# Logarithmic pull-in drift of a capacitive switch: three trap sheets and the tunnelling front

## Problem

A capacitive switch consists of a grounded plane electrode, a silicon nitride film of thickness $t=$ 200 nm on it, a vacuum gap, and a rigid conducting membrane of area $A$ on a spring of stiffness $k$. The film contains electron traps of uniform density $N=$ 10¹⁸ cm⁻³. The depth $x$ is measured from the membrane side, so the electrode lies at $x=t$. The membrane has the potential $V$, the elementary charge is $q>0$, and the film has the permittivity $\varepsilon=\varepsilon_r\varepsilon_0$. The symbol $T$ denotes the total time that the membrane has spent in contact with the film.

The premises are:

1. The fields are one-dimensional, and trapped charge is spread uniformly over each plane of constant $x$.
2. The traps are empty and neutral at $T=0$. During contact, an empty trap at depth $x$ captures an electron from the membrane at the rate $1/\tau(x)$, with $\tau(x)=\tau_0e^{2\kappa x}$. Here $\kappa$ is the decay constant of the electron wave function in the film. Filled traps stay filled.
3. Neither $\tau_0$ nor $\kappa$ depends on the voltage or on the trapped charge, so there is no feedback.
4. The occupation of the traps stays fixed while an actuation curve is recorded.

The following parameters are assumed: $\varepsilon_r=$ 7, $\kappa=$ 5 nm⁻¹, $\tau_0=$ 10⁻⁶ s, $k=$ 10 N/m, $A=$ 10⁻⁸ m², and a rest gap $g_0=$ 2000 nm. All numerical results belong to this model film and switch.

**(a)** Find the pull-in voltages when the film holds a sheet of charge.

**(b)** Replace the traps near the surface by three sheets and solve for the voltage shift.

**(c)** Find the plateaus of this shift and relate them to a moving front.

**(d)** Derive the drift and the life to an allowed shift $D$ for a sharp front in uniformly distributed traps.

**(e)** Solve the uniform distribution without assuming a sharp front.

**(f)** Compare the three predictions for the life.

## Solution

### (a) A charge sheet translates the actuation curve

Let a sheet of charge $\sigma$ per unit area lie at depth $x$, and count fields positive from the electrode towards the membrane. Call the field $E_1$ between electrode and sheet, $E_2$ between sheet and film surface, and $E_g$ in the gap of width $g$. Gauss's law and the sum of the potential drops give

$$\varepsilon(E_2-E_1)=\sigma,\qquad \varepsilon_0E_g=\varepsilon E_2,\qquad V=-E_1(t-x)-E_2x-E_gg .$$

Eliminating $E_1$ and $E_2$ leaves

$$E_g=-\frac{V-V_s}{g+t/\varepsilon_r},\qquad V_s=\frac{\sigma\,(t-x)}{\varepsilon}. \tag{1}$$

A sheet thus counts in proportion to its distance $t-x$ from the fixed electrode. The field equations are linear, so the contributions of several sheets to $V_s$ add.

The membrane is attracted with the force $\varepsilon_0AE_g^2/2$. With the deflection $w=g_0-g$ and the length $d=g_0+t/\varepsilon_r$, balance against the spring requires

$$k\,w\,(d-w)^2=\tfrac12\varepsilon_0A\,(V-V_s)^2 .$$

The left side has its maximum $4kd^3/27$ at $w=d/3$. This point is reached before contact when $d/3<g_0$, which holds here. Beyond the maximum the open switch has no equilibrium, so the two pull-in voltages are

$$V_\pm=V_s\pm V_P,\qquad V_P=\sqrt{\frac{8kd^3}{27\varepsilon_0A}} . \tag{2}$$

The assumed switch has $V_P=$ 16.7 V. The voltage enters the balance through $V-V_s$, so trapped charge translates the whole actuation curve without changing its shape. Electrons make $V_s$ negative, and we write $V_s=-S$, where $S$ is the magnitude of the shift.

### (b) The three-sheet model

Cut the top of the film into three slabs of assumed thickness $a=$ 1 nm, and leave out the deeper traps. Collect the traps of each slab in a sheet at its centre,

$$x_j=\left(j-\tfrac12\right)a,\qquad j=1,2,3 .$$

Each sheet holds $Na=$ 1.00 × 10¹¹ traps per cm². Its filled fraction $f_j$ obeys

$$\frac{df_j}{dT}=\frac{1-f_j}{\tau_j},\qquad \tau_j=\tau_0\,r^{\,j-1/2},\qquad r=e^{2\kappa a}.$$

By premise 3 the three equations are independent, and with $f_j(0)=0$ their solutions are $f_j=1-e^{-T/\tau_j}$. Inserting $\sigma_j=-qNaf_j$ in (1) gives the closed solution

$$S(T)=\sum_{j=1}^{3}s_j\left(1-e^{-T/\tau_j}\right),\qquad s_j=Ba\,(t-x_j),\qquad B=\frac{qN}{\varepsilon}. \tag{3}$$

Here $B=$ 0.00259 V/nm² and $r=$ 2.20 × 10⁴.

| Sheet $j$ | Depth $x_j$ (nm) | Time $\tau_j$ (s) | Step height $s_j$ (V) |
|---|---|---|---|
| 1 | 0.5 | 1.48 × 10⁻⁴ | 0.5157 |
| 2 | 1.5 | 3.27 | 0.5131 |
| 3 | 2.5 | 7.20 × 10⁴ | 0.5105 |

As functions of $\ln T$, the three terms are steps of the same shape. Successive steps are separated by the same interval $\ln r=2\kappa a$, which produces the logarithmic drift. Each step is lower than the preceding one by the same amount $Ba^2=$ 2.59 mV, which produces a term quadratic in the depth. Three is the smallest number of sheets that has two intervals and two height differences, and can therefore display both equalities.

### (c) Plateaus and the front

Define the front as the depth at which the capture time equals the elapsed time:

$$x_f(T)=\frac{1}{2\kappa}\ln\frac{T}{\tau_0}. \tag{4}$$

Then $T/\tau_j=e^{2\kappa(x_f-x_j)}$. In the limit $\kappa\to\infty$ at fixed $a$ and $x_f$, this ratio diverges for a sheet with $x_j<x_f$ and vanishes for one with $x_j>x_f$. Sheets behind the front are then full, and sheets ahead of it are empty.

With the first $n$ sheets full, the sum $\sum_{j=1}^{n}(j-\tfrac12)=n^2/2$ gives the plateau

$$S_n=\sum_{j=1}^{n}s_j=F(na),\qquad F(x)\equiv B\left(tx-\frac{x^2}{2}\right). \tag{5}$$

The front stands at $x_f=na$ at the time $T_n=\tau_0r^n$. For $n=1$ and $2$ this is the geometric mean of $\tau_n$ and $\tau_{n+1}$, the middle of the plateau on the logarithmic axis. In the limit just taken, the three-sheet model therefore satisfies $S=F(x_f)$ exactly at $T_1$, $T_2$ and $T_3$, including the quadratic term.

At finite $\kappa$ the deviation can be bounded. At the time $T_n$ put $u=T_n/\tau_j=r^{\,n-j+1/2}$. A sheet behind the front has the empty fraction $e^{-u}<1/u$, and a sheet ahead of it has the filled fraction $1-e^{-u}<u$. The two groups contribute with opposite signs, and $s_j\le s_1$. Each group is bounded by the same geometric series, so

$$\left|S(T_n)-S_n\right|<s_1\sum_{m=0}^{\infty}r^{-m-1/2}=\frac{s_1}{2\sinh\kappa a}. \tag{6}$$

For $\kappa a=$ 5.0 the bound is 3.47 mV. The full solution (3) compares with the plateaus as follows.

| $n$ | $T_n$ (s) | $F(na)$ (V) | $S(T_n)$ from (3) (V) |
|---|---|---|---|
| 1 | 0.0220 | 0.5157 | 0.5192 |
| 2 | 485 | 1.0288 | 1.0323 |
| 3 | 1.07 × 10⁷ | 1.5394 | 1.5394 |

### (d) The general statement for a sharp front

Now distribute the traps uniformly, and take them as full for $x<x_f$ and empty for $x>x_f$. For $0\le x_f\le t$, integrating (1) over the filled layer gives

$$S=B\int_0^{x_f}(t-x)\,dx=\frac{qN}{\varepsilon}\left(t\,x_f-\frac{x_f^2}{2}\right)=F(x_f). \tag{7}$$

This is the function found in (5). The two agree because the weight $t-x$ is linear, so a full slab has the same effect as its charge placed at its centre.

The drift per decade of contact time is

$$\frac{dS}{d\log_{10}T}=\frac{B\,(t-x_f)\ln10}{2\kappa},$$

which is 0.118 V at $T_2$.

The life ends when $S=D$. The quadratic equation $F(x_D)=D$ has the root $x_D=t-\sqrt{t^2-2D/B}$ inside the film, and (4) converts this depth into a time:

$$\boxed{L_f=\tau_0\exp\left[2\kappa\left(t-\sqrt{t^2-\frac{2\varepsilon D}{qN}}\right)\right]} \tag{8}$$

The root is real for $D\le qNt^2/(2\varepsilon)=$ 51.7 V. This is the shift of the completely filled film, and a larger shift is not reached.

For $D=S_n$ the radicand equals $(t-na)^2$, so that $L_f=\tau_0r^n=T_n$. Formula (8) thus maps the three plateau heights of the sheet model onto its three times $T_n$.

For an allowed shift $D=$ 1.3 V, the front must reach $x_D=$ 2.53 nm, and the life is 9.77 × 10⁴ s. By (2), the pull-in voltages have then moved to $V_+=$ 15.4 V and $V_-=$ −18.0 V. Dropping the quadratic term of (7) would lower $x_D$ by $x_D^2/(2t)$ and divide the life by $e^{\kappa x_D^2/t}=$ 1.17.

### (e) Uniform traps with the full capture law

Put $\lambda=1/(2\kappa)$ and $u=(T/\tau_0)e^{-x/\lambda}$, so that $x=x_f-\lambda\ln u$ and the filled fraction is $1-e^{-u}$. The variable $u$ runs from $u_0=T/\tau_0$ at the surface to $u_t=u_0e^{-t/\lambda}$ at the electrode. Since $F'(x)=B(t-x)$ and $F(0)=0$, integration by parts gives

$$S_u=\int_0^tF'(x)\left(1-e^{-u}\right)dx=F(t)\left(1-e^{-u_t}\right)+\int_{u_t}^{u_0}F(x_f-\lambda\ln u)\,e^{-u}\,du .$$

Extend the last integral to $0<u<\infty$, with $F$ the same polynomial, and collect the remaining terms in a remainder $R$. Under the weight $e^{-u}$, the quantity $\ln u$ has the mean $-\gamma$ and the variance $\pi^2/6$, where $\gamma=$ 0.5772 is Euler's constant. The mean of the quadratic $F$ is its value at the mean depth, minus $B/2$ times the variance of the depth. Hence

$$S_u=F(x_f+\gamma\lambda)-\frac{\pi^2}{12}B\lambda^2+R, \tag{9}$$

$$R=\int_0^{u_t}\left[F(t)-F\right]e^{-u}\,du-\int_{u_0}^{\infty}F\,e^{-u}\,du .$$

In the first integral $F(t)-F=\tfrac12B\lambda^2\ln^2(u/u_t)$ and $e^{-u}\le1$. In the second the depth is negative, with $-x\le\lambda(u-u_0)/u_0$. These estimates give

$$0<R<B\left[\lambda^2u_t+\left(\frac{t\lambda}{u_0}+\frac{\lambda^2}{u_0^2}\right)e^{-u_0}\right].$$

Between $T_1$ and $T_3$ we have $u_0\ge r$ and $\ln u_t\le$ -1970, so $R$ does not affect the printed digits and is dropped.

At $T_1$, $T_2$ and $T_3$, equation (9) gives 0.5454 V, 1.0584 V and 1.5687 V. These values exceed the plateaus because the mean edge of the filled region lies $\gamma\lambda=$ 0.0577 nm deeper than $x_f$. Solving $S_u=D$ for the time gives

$$L_u=e^{-\gamma}\,\tau_0\exp\left[2\kappa\left(t-\sqrt{t^2-\frac{2\varepsilon D}{qN}-\frac{\pi^2\lambda^2}{6}}\right)\right]. \tag{10}$$

This has the form of (8), with the prefactor multiplied by $e^{-\gamma}=$ 0.5615 and a constant subtracted from the radicand. At $D=$ 1.3 V the two changes together give $L_u/L_f=$ 0.5617.

### (f) Comparison of the lives

Let $D$ lie on the third step, $S_2<D<S_3$, and take the first two sheets as full. Equation (3) then gives the life of the sheet model,

$$L_s=-\tau_3\ln(1-p),\qquad p=\frac{D-S_2}{s_3}. \tag{11}$$

The shift still missing from the first two sheets is less than $S_2e^{-L_s/\tau_2}$. For the entries below, the smallest value of $L_s/\tau_2$ is 3310, so this term does not affect the printed digits.

| $D$ (V) | $p$ | Three sheets, $L_s$ (s) | Sharp front, $L_f$ (s) | Uniform traps, $L_u$ (s) |
|---|---|---|---|---|
| 1.1 | 0.139 | 1.08 × 10⁴ | 1950 | 1100 |
| 1.3 | 0.531 | 5.45 × 10⁴ | 9.77 × 10⁴ | 5.49 × 10⁴ |
| 1.5 | 0.923 | 1.84 × 10⁵ | 4.93 × 10⁶ | 2.77 × 10⁶ |

The sheet model gives a longer life than the uniform film in the first row and a shorter one in the last. Its third slab has the single capture time $\tau_3$, whereas the capture times in the uniform slab span a factor $r$.

The shift $S$ of the three models is plotted against the contact time for $\kappa=$ 5 nm⁻¹ and $a=$ 1 nm, and each life is the time at which a curve reaches the allowed shift, drawn at $D=$ 1.3 V. The staircase of the three sheets meets the sharp-front curve on its plateaus, near the points $(T_n,S_n)$, while the uniform film runs parallel to that curve and reaches each shift earlier by a factor close to $e^{-\gamma}$. The staircase lies below the curve of the uniform film at the foot of each step and above it at the top, which reverses the order of $L_s$ and $L_u$ between the first and last rows of the table.

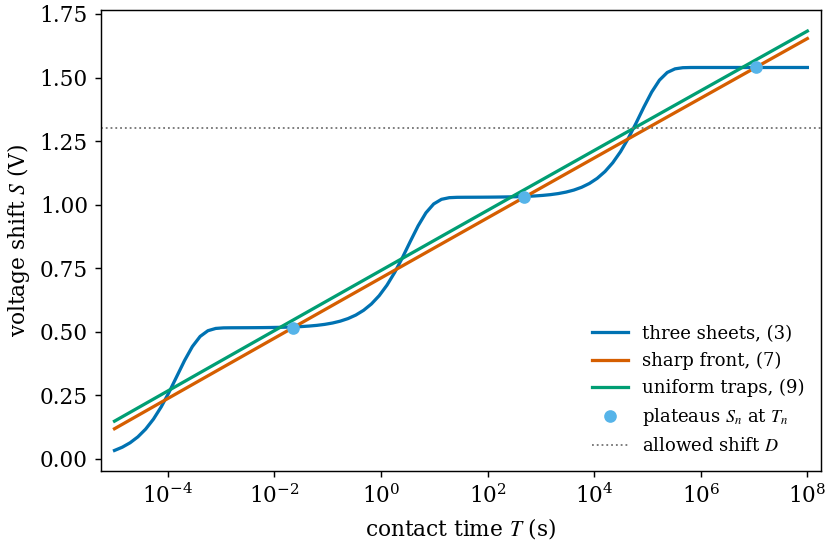

To compare the models over the whole step, average $\ln L$ uniformly over $S_2<D<S_3$. In (11), the substitution $u=-\ln(1-p)$ turns $dp$ into $e^{-u}du$, so

$$\left\langle\ln\frac{L_s}{\tau_3}\right\rangle=\int_0^\infty e^{-u}\ln u\,du=-\gamma .$$

For the sharp front, $dD=B(t-x_D)\,dx_D$. The mean of $x_D$ over the third slab with this weight is $x_3-a^2/[12(t-x_3)]$, so

$$\left\langle\ln\frac{L_f}{\tau_3}\right\rangle=-\frac{\kappa a^2}{6\,(t-x_3)} .$$

The geometric mean of $L_s/L_f$ over the step is therefore

$$\exp\left[-\gamma+\frac{\kappa a^2}{6\,(t-x_3)}\right],$$

which equals 0.5638 and lies within one per cent of the ratio $L_u/L_f$ found in (e). Under premises 1 to 4, the three sheets reproduce the sharp-front law (7) at their plateaus, within the bound (6). Their exponential filling also yields the factor $e^{-\gamma}$ that distinguishes the life (10) of the uniform film from the sharp-front life (8).